# Kinks in silicon and ions in water

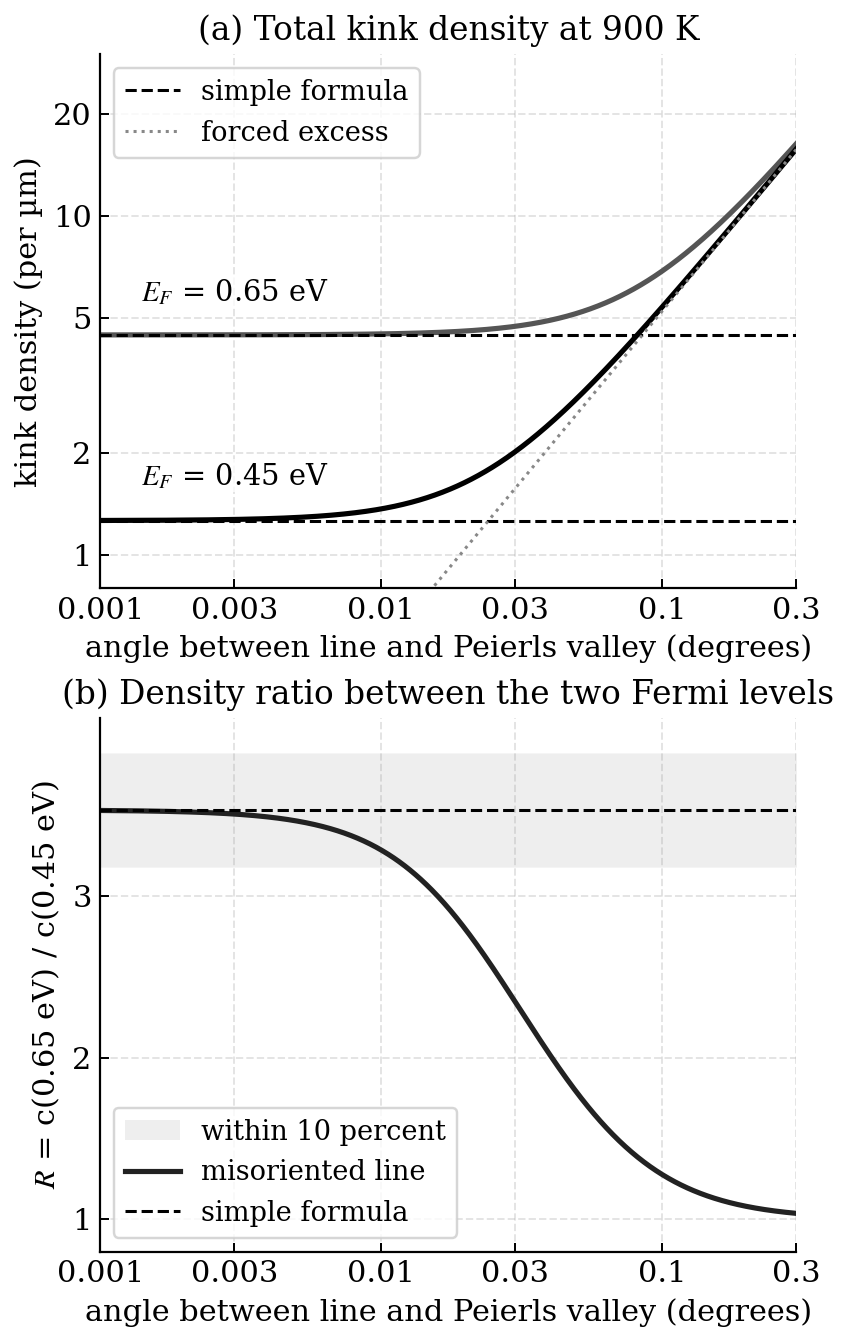

Pure water contains equal numbers of H⁺ and OH⁻ ions. They form in pairs and disappear in pairs, and at a fixed temperature the product of their concentrations is fixed. A dislocation in silicon, a line defect in the crystal, follows the same arithmetic. It prefers to lie in a low-energy groove called a Peierls valley. Where it steps across to the next valley it has a kink, either left or right, and these too appear and vanish in pairs.

The counterpart of pure water is a line exactly along its valley. For this case a model of silicon at 900 K gives the total kink density

$$c = c_0\left[1+\tfrac12 e^{(E_F-E_a)/kT}\right].$$

Here $c_0$ = 1 per µm is the density of neutral kinks, $E_a$ = 0.50 eV is the level at which a kink takes up an extra electron, and $kT$ is the thermal energy. Doping sets the Fermi level $E_F$: the higher it is, the more cheaply negative kinks form. The dashed lines in panel (a) show this formula for two Fermi levels.

## What carries over: a forced excess

Add 1 unit of strong acid to water that holds 1 unit each of H⁺ and OH⁻ (one unit being 10⁻⁷ mol/L at 25 °C). The total does not rise from 2 to 3. Some of the added H⁺ combines with OH⁻, leaving 1.62 and 0.62 units: the difference is 1, the product still 1, and the total only 2.24.

For the dislocation, tilt plays the part of acid. A line at a small angle to its valley must step sideways more often one way than the other. This forced excess $m$ is the dotted line in panel (a), and the same algebra gives

$$c_\text{total}=\sqrt{c^2+m^2}.$$

The total is therefore 10% above the simple formula's value when $m/c=\sqrt{1.1^2-1}\approx0.46$. Since $m$ is proportional to such small angles, the figure gives the limit directly: find where the dotted line crosses a dashed line, and take 0.46 of the angle there. The lower crossing gives about 0.011°, the upper one about 0.04°. The line with more thermal kinks tolerates more tilt, just as water with more ions of its own would be less disturbed by the same acid.

Panel (b) asks how many times denser the kinks become when the Fermi level rises from 0.45 to 0.65 eV. Follow the curve to the lower edge of the shaded band. It leaves at about 0.012°, where the forced excess amounts to only one kink in roughly 1.6 µm of line. By 0.1°, the height of the curve shows how little of the doping effect on kink number is left.

Water has this limit as well. Warming pure water clearly raises its ion content, but in a fairly strong acid the total hardly changes, because the acid has already fixed it.

## What changes: kinks can switch charge

An H⁺ ion is positive by definition. A kink's direction and its charge are separate matters: left and right kinks alike can be neutral or negative. So where the two solid curves in panel (a) run together at the right, doping has lost its hold on the number of kinks but not on their charge. In this model the negative share still rises from 21% to 78% between the two Fermi levels, at every angle drawn. Kinks that the tilt requires anyway simply pick up electrons.

## The range

The tilted line stays within 10% of the simple formula's value up to these angles:

| Quantity | Largest angle |
|---|---|
| density at $E_F$ = 0.45 eV | about 0.011° |
| density at $E_F$ = 0.65 eV | about 0.04° |
| ratio of the two | about 0.012° |

These angles belong to the model's chosen $c_0$ and $E_a$, which are not measured values; with fewer thermal kinks, the limits on the densities would be tighter. The model also treats the dislocation as a single line with sparse kinks that exert no forces on each other. In real silicon it is normally split into two coupled partial lines, which can change the ratio strongly even without tilt.